# Lattice-matched InAlN on relaxed GaN when the lattice constant bows

An $\mathrm{In}_x\mathrm{Al}_{1-x}\mathrm{N}$ layer on a $c$-plane GaN template is free of in-plane misfit strain when its unstrained in-plane lattice constant equals that of the template. If the alloy constant is linear in $x$, this condition is a linear equation. If it bows, the condition is quadratic and the matched indium fraction shifts.

## Conventions and result

Here $x$ is the indium fraction on the group-III sites of the solid, not the fraction in the gas phase. The lattice constants are the in-plane constants $a$ of the wurtzite crystals, all taken at one temperature:

- $a_\mathrm{I}$ for InN and $a_\mathrm{A}$ for AlN, both unstrained;
- $a_0$ for the GaN template, which is relaxed and therefore has the unstrained constant of GaN;
- $a(x)$ for the unstrained alloy.

The alloy law is

$$a(x)=x\,a_\mathrm{I}+(1-x)\,a_\mathrm{A}-d\,x(1-x). \tag{1}$$

The bowing parameter $d$ is a length. With this sign convention, a positive $d$ puts the alloy constant below the straight line between AlN and InN. Define

$$D=a_\mathrm{I}-a_\mathrm{A},\qquad m=a_0-a_\mathrm{A},\qquad x_0=\frac{m}{D},\qquad \beta=\frac{d}{D}.$$

The template constant lies between those of the two binaries, so $D>0$ and $0<m<D$. It follows that $0<x_0<1$. The value $x_0$ is the matched composition without bowing.

The result has two parts. The matched composition satisfies

$$d\,x^2+(D-d)\,x-m=0, \tag{2}$$

and for $|d|\ll D$ it is, to first order in $d$,

$$x\simeq x_0+\frac{d}{D}\,x_0(1-x_0). \tag{3}$$

## First derivation: the quadratic and its root

**Step 1: collect powers of $x$.** Set $a(x)=a_0$ in (1) and subtract $a_\mathrm{A}$ from both sides:

$$x(a_\mathrm{I}-a_\mathrm{A})-d\,x+d\,x^2=a_0-a_\mathrm{A}.$$

With the definitions of $D$ and $m$, this is equation (2).

**Step 2: show that there is one physical root.** Let $f(x)=d\,x^2+(D-d)x-m$, with $d\neq0$. At the ends of the composition range,

$$f(0)=-m<0,\qquad f(1)=D-m>0.$$

The sign change requires a root between 0 and 1. If both roots of the quadratic lay in that interval, $f$ would have the same sign at both ends. Hence there is one root in the interval, for either sign of $d$.

**Step 3: select that root.** Multiply $f(x)=0$ by $4d$ and complete the square:

$$(2dx+D-d)^2=(D-d)^2+4dm\equiv S^2,\qquad S\ge0.$$

The bracket on the left is $f'(x)$. At the physical root $f$ passes from negative to positive, so $f'(x)\ge0$ and the bracket equals $+S$. Therefore

$$x=\frac{S-(D-d)}{2d},\qquad S=\sqrt{(D-d)^2+4dm}. \tag{4}$$

Since $S^2-(D-d)^2=4dm$, multiplying numerator and denominator by $S+(D-d)$ gives

$$x=\frac{2m}{D-d+S}. \tag{5}$$

As $d\to0$, the denominator of (5) tends to $2D$ and $x$ tends to $x_0$. Form (5) thus avoids the quotient $0/0$ that (4) approaches in this limit.

**Step 4: find the small-bowing result.** Divide (2) by $D$ and rearrange:

$$x=x_0+\beta\,x(1-x). \tag{6}$$

The unknown on the right is multiplied by the small quantity $\beta$. Replacing it by $x_0$ gives the estimate

$$x_1=x_0+\beta\,x_0(1-x_0),$$

which is (3). To find the error, subtract this estimate from (6):

$$x-x_1=\beta\,[x(1-x)-x_0(1-x_0)]=\beta\,(x-x_0)(1-x-x_0).$$

Equation (6) also gives $x-x_0=\beta x(1-x)$, so

$$x-x_1=\beta^2\,x(1-x)(1-x-x_0). \tag{7}$$

Both $x$ and $x_0$ lie between 0 and 1. Thus $x(1-x)\le 1/4$ and $|1-x-x_0|<1$, which yields

$$|x-x_1|\le\frac{\beta^2}{4}.$$

The error is of second order in $d$, which proves (3).

## Second derivation: integrate the inverse slope

This route does not solve a quadratic. It starts at AlN and adds up the indium needed for each small increase of the lattice constant until the template value is reached.

**Step 1: find the slope.** Differentiate (1):

$$s(x)=\frac{da}{dx}=D-d+2dx.$$

Take $|d|<D$. The slope is linear in $x$, and its end values $D-d$ and $D+d$ are positive. It is therefore positive throughout $0\le x\le1$. The lattice constant increases steadily from $a_\mathrm{A}$ to $a_\mathrm{I}$ and passes $a_0$ once.

**Step 2: write the slope as a function of lattice constant.** Let $u=a-a_\mathrm{A}$, which runs from 0 at AlN to $m$ at the match. Since $dx/du=1/s$ and $ds/dx=2d$,

$$\frac{d(s^2)}{du}=2s\,\frac{ds}{dx}\,\frac{dx}{du}=2s\cdot2d\cdot\frac1s=4d.$$

The square of the slope is linear in $u$. Its value at $u=0$ is $(D-d)^2$, so

$$s(u)=\sqrt{(D-d)^2+4du}.$$

The positive square root applies because the slope is positive.

**Step 3: add up the composition.** Integrate $dx=du/s$ from AlN to the match:

$$x=\int_0^m\frac{du}{\sqrt{(D-d)^2+4du}}. \tag{8}$$

For $d\ne0$ an antiderivative is $\sqrt{(D-d)^2+4du}/(2d)$. Inserting the limits gives

$$x=\frac{\sqrt{(D-d)^2+4dm}-(D-d)}{2d}.$$

This is the closed form of the matched composition. To recover the polynomial condition, write it as $2dx+D-d=\sqrt{(D-d)^2+4dm}$ and square both sides:

$$4d^2x^2+4d(D-d)x=4dm.$$

Division by $4d$ gives (2).

**Step 4: expand before integrating.** Put $u=Dt$ in (8):

$$x=\int_0^{x_0}\frac{dt}{\sqrt{1-2\beta(1-2t)+\beta^2}}.$$

The integrand is the generating function of the Legendre polynomials $P_n$ with argument $1-2t$. For $|\beta|<1$ and $0\le t\le1$,

$$\frac{1}{\sqrt{1-2\beta(1-2t)+\beta^2}}=\sum_{n=0}^{\infty}\beta^nP_n(1-2t).$$

Because $|P_n|\le1$ on this range, the terms are bounded by those of the convergent series $\sum|\beta|^n$. The sum may therefore be integrated term by term. With $P_0(y)=1$, $P_1(y)=y$ and $P_2(y)=(3y^2-1)/2$,

$$x=x_0+\beta\,x_0(1-x_0)+\beta^2x_0(1-x_0)(1-2x_0)+O(\beta^3). \tag{9}$$

The terms up to first order are (3). The integral also shows the origin of the factor $x_0(1-x_0)$: it is the accumulated first-order change of the inverse slope, $\int_0^{x_0}(1-2t)\,dt$.

## What each route assumes

Both routes use the quadratic law (1), a relaxed template, lattice constants at one temperature, and $0<m<D$. They differ in the following premises.

| | Quadratic root | Inverse slope |
|---|---|---|
| Condition on $d$ assumed for the closed form | real and nonzero | nonzero, with $\lvert d\rvert<D$ |
| Is $a(x)$ assumed to increase throughout? | no | yes |
| How the composition is selected | sign change of $f$ between AlN and InN | continuous path from AlN |
| Basis of the first-order result | rearranged equation and error bound | Legendre series, integrated term by term |

At $d=0$, equation (2) is linear and gives $x=x_0$. The integral (8) gives the same value directly.

The first route needs fewer premises because it compares $a(x)$ with $a_0$ at the ends of the range. The second needs a positive slope along the whole path, since it divides by that slope. In return, its series supplies corrections beyond first order.

## Worked example

Take a model InAlN/GaN system with assumed lattice constants $a_\mathrm{I}=$ 3.54 Å, $a_\mathrm{A}=$ 3.11 Å and $a_0=$ 3.19 Å, and an assumed bowing parameter $d=$ 0.04 Å. The compositions and strains below belong to this model.

The differences are $D=$ 0.43 Å and $m=$ 0.08 Å, and the bowing ratio is $\beta=$ 0.0930. The table compares the root with its approximations and includes the opposite sign of $d$.

| $d$ (Å) | $x$ from (5) | first order, (3) | second order, (9) |
|---|---|---|---|
| -0.04 | 0.1728 | 0.1720 | 0.1728 |
| 0 | 0.1860 | 0.1860 | 0.1860 |
| 0.04 | 0.2010 | 0.2001 | 0.2010 |

Positive bowing lowers $a(x)$, so more indium is needed to reach the template constant. Negative bowing has the opposite effect. For both signs in the table, the second-order value is closer to the root than the first-order value.

The first-order line touches the curve of the root at $d=0$ and lies below it on both sides. Plotted is the matched composition against the bowing parameter, from (5), (3) and (9), with $a_\mathrm{I}=$ 3.54 Å, $a_\mathrm{A}=$ 3.11 Å and $a_0=$ 3.19 Å held fixed. The second-order curve follows the root more closely, and its remaining error changes sign with $d$.

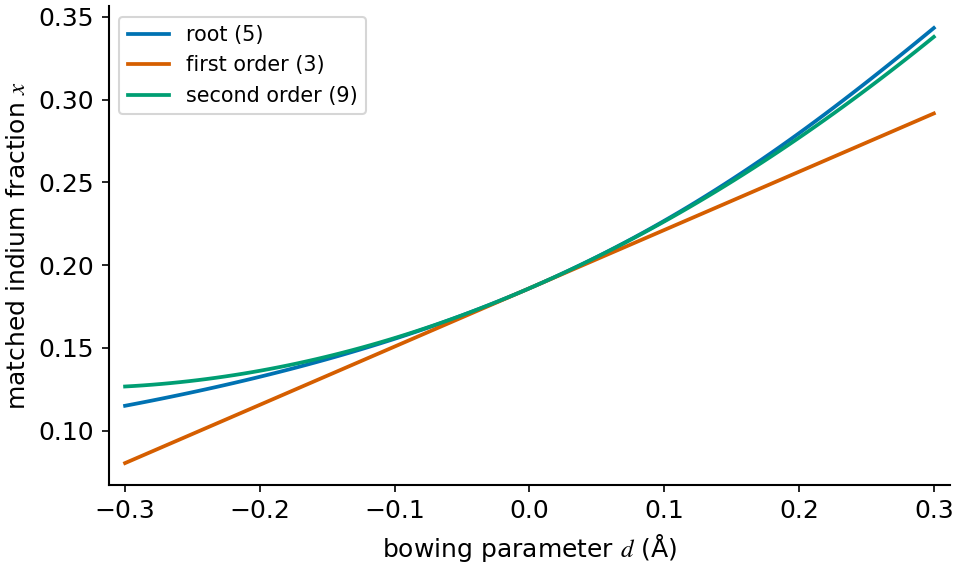

### Strain caused by ignoring the bowing

Suppose the layer is grown at $x_0$ although $d$ is positive. Equation (1) gives

$$a(x_0)=a_0-d\,x_0(1-x_0).$$

Define the in-plane strain of a coherent layer as $\varepsilon=[a_0-a(x)]/a(x)$, positive for tension. Then

$$\varepsilon(x_0)=\frac{d\,x_0(1-x_0)}{a(x_0)}>0.$$

The layer is under tension, with a strain of 0.190 % in the model.

### Composition window

Near the match, $a(x)\simeq a_0+S\,\delta x$, because the slope there is $S$. To first order in the composition error $\delta x$,

$$\varepsilon\simeq-\frac{S}{a_0}\,\delta x.$$

The minus sign means that excess indium causes compression. In the model $S=$ 0.406 Å. A strain limit of ±0.05 % then allows a composition error of ±0.0039, in this linear approximation.

### Sensitivity to the input data

Write the match as $a(x)-a_0=0$ and differentiate with respect to one parameter at a time, holding the others fixed. The slope $S$ divides each result:

$$\frac{\partial x}{\partial a_0}=\frac1S,\quad
\frac{\partial x}{\partial a_\mathrm{A}}=-\frac{1-x}{S},\quad
\frac{\partial x}{\partial a_\mathrm{I}}=-\frac{x}{S},\quad
\frac{\partial x}{\partial d}=\frac{x(1-x)}{S}.$$

For an increase of 0.01 Å in one parameter, the linear shifts in the model are:

| Parameter increased | Shift of matched $x$ |
|---|---|
| $a_0$ | 0.0246 |
| $a_\mathrm{A}$ | -0.0197 |
| $a_\mathrm{I}$ | -0.0049 |
| $d$ | 0.0040 |

Among these equal changes, the one in the template constant shifts the match most. The AlN constant matters more than the InN constant because the matched alloy contains more aluminium than indium.

The composition depends on the lengths through the ratios $m/D$ and $d/D$. If a temperature change multiplies $a_\mathrm{I}$, $a_\mathrm{A}$, $a_0$ and $d$ by one common factor, both ratios stay fixed and so does the matched composition. For unequal changes, the values at the chosen matching temperature must be inserted in (2).

### Obtaining the bowing from a matched layer

If the composition of a strain-free matched layer is known, equation (2) can be solved for the bowing parameter:

$$d=\frac{Dx-m}{x(1-x)}.$$

Differentiation at fixed $D$ and $m$ gives the effect of a composition error:

$$\frac{\partial d}{\partial x}=\frac{D-d(1-2x)}{x(1-x)}.$$

Keep the assumed lattice constants of the model, but now treat $d$ as unknown. A made-up composition reading of 0.195 yields $d=$ 0.0245 Å. If the reading is uncertain by ±0.005, the linear uncertainty of $d$ is ±0.013 Å. This is more than half of the inferred bowing.